# Which donor level emits best?

An electron bound to an idealized donor (hydrogen-like, the same effective mass in every direction, Bohr radius $a$) drops from an $n=2$ level to 1s and emits one longitudinal acoustic phonon of wave vector $\mathbf q$. Three starting levels of equal energy compete: $2s$, $2p_x$ and $2p_z$. For each direction of emission, the rate is proportional to a squared overlap:

$$|F_{2s}|^2=(qa)^4\,G,\qquad |F_{2p_x}|^2=C\,(q_xa)^2\,G,\qquad |F_{2p_z}|^2=C\,(q_za)^2\,G.$$

$G$ depends only on the length $q$ and is the same for all three; $C$ is a number. The map names the winner for each $\mathbf q$, drawn from the centre. The circles show three possible phonon wave numbers $q_0$.

**(a)** Find $C$, using the circles as your ruler.

**(b)** Which levels win somewhere on each circle? On the dashed circle, what fraction of the directions in this plane belongs to $2s$?

**(c)** The total rate follows from $|F|^2$ averaged over all directions in space. Which level or levels have the highest total rate for the dotted circle, and which for the dashed one?

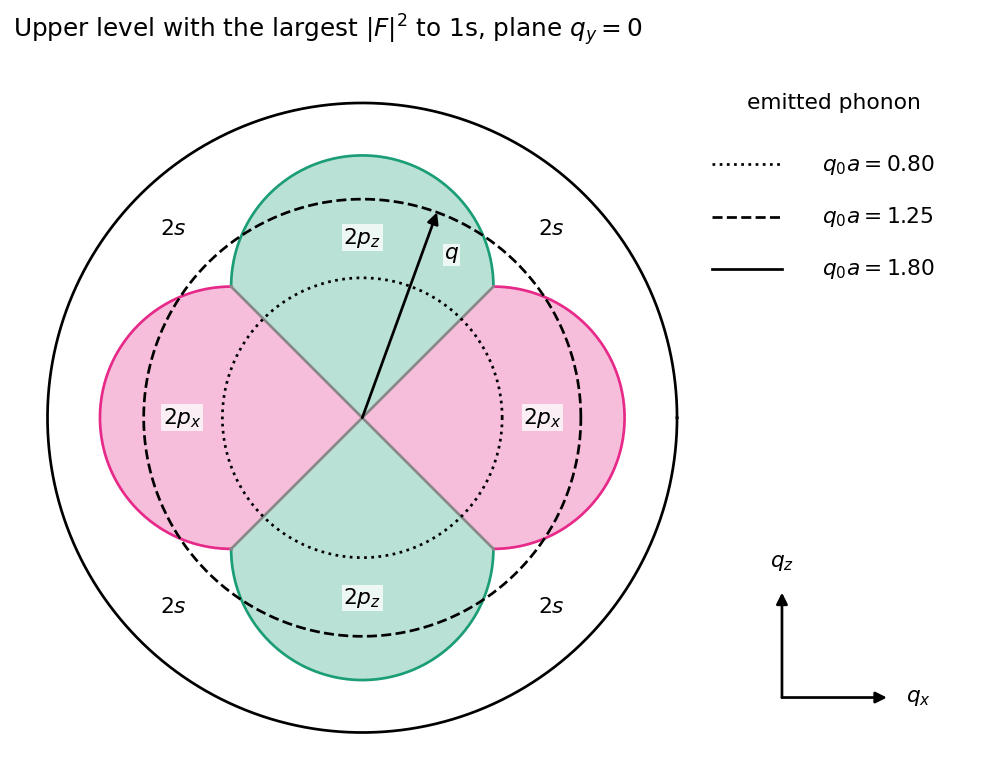

## Solution

**(a)** Go straight up from the centre to the top of the teal lobe. This distance is about five sixths of the solid circle's radius, so $qa\approx\tfrac56\times1.80=1.5$. Here $q_z=q$, and $2p_z$ ties with $2s$:

$$(qa)^4=C(qa)^2\;\Rightarrow\; C=1.5^2=2.25.$$

**(b)** The dotted circle runs only through teal and magenta: the two $p$ levels share it. The solid circle lies wholly in white, so $2s$ wins everywhere. The dashed circle crosses all three kinds of region.

At angle $\theta$ from the $q_z$ axis, the edge of the teal lobe obeys $qa=1.5\cos\theta$. The dashed circle meets it where

$$\cos\theta=\frac{1.25}{1.5}=0.833,\qquad \theta=33.6^\circ.$$

The magenta lobe takes an equal angle from the $q_x$ axis. Each quadrant leaves $90^\circ-2\times33.6^\circ=22.8^\circ$ to $2s$, about a quarter of the directions.

**(c)** Over a sphere, $\cos^2\theta$ averages to $1/3$, and both $p$ levels have the same average. Hence

$$\frac{\Gamma_{2s}}{\Gamma_{2p}}=\frac{(q_0a)^4}{C(q_0a)^2/3}=\frac{(q_0a)^2}{0.75}.$$

- Dotted: $0.64/0.75=0.85$. The two $p$ levels tie for first place.
- Dashed: $1.5625/0.75=2.1$. The $2s$ level is twice as fast as either $p$ level, although it wins only a quarter of the directions in the plane.

The map records who wins, not by how much. Each $p$ level emits strongly along its own axis and not at all at right angles to it, while $2s$ emits equally in all directions. On the dashed circle, a steady second place in the coloured parts is enough to give $2s$ the highest total.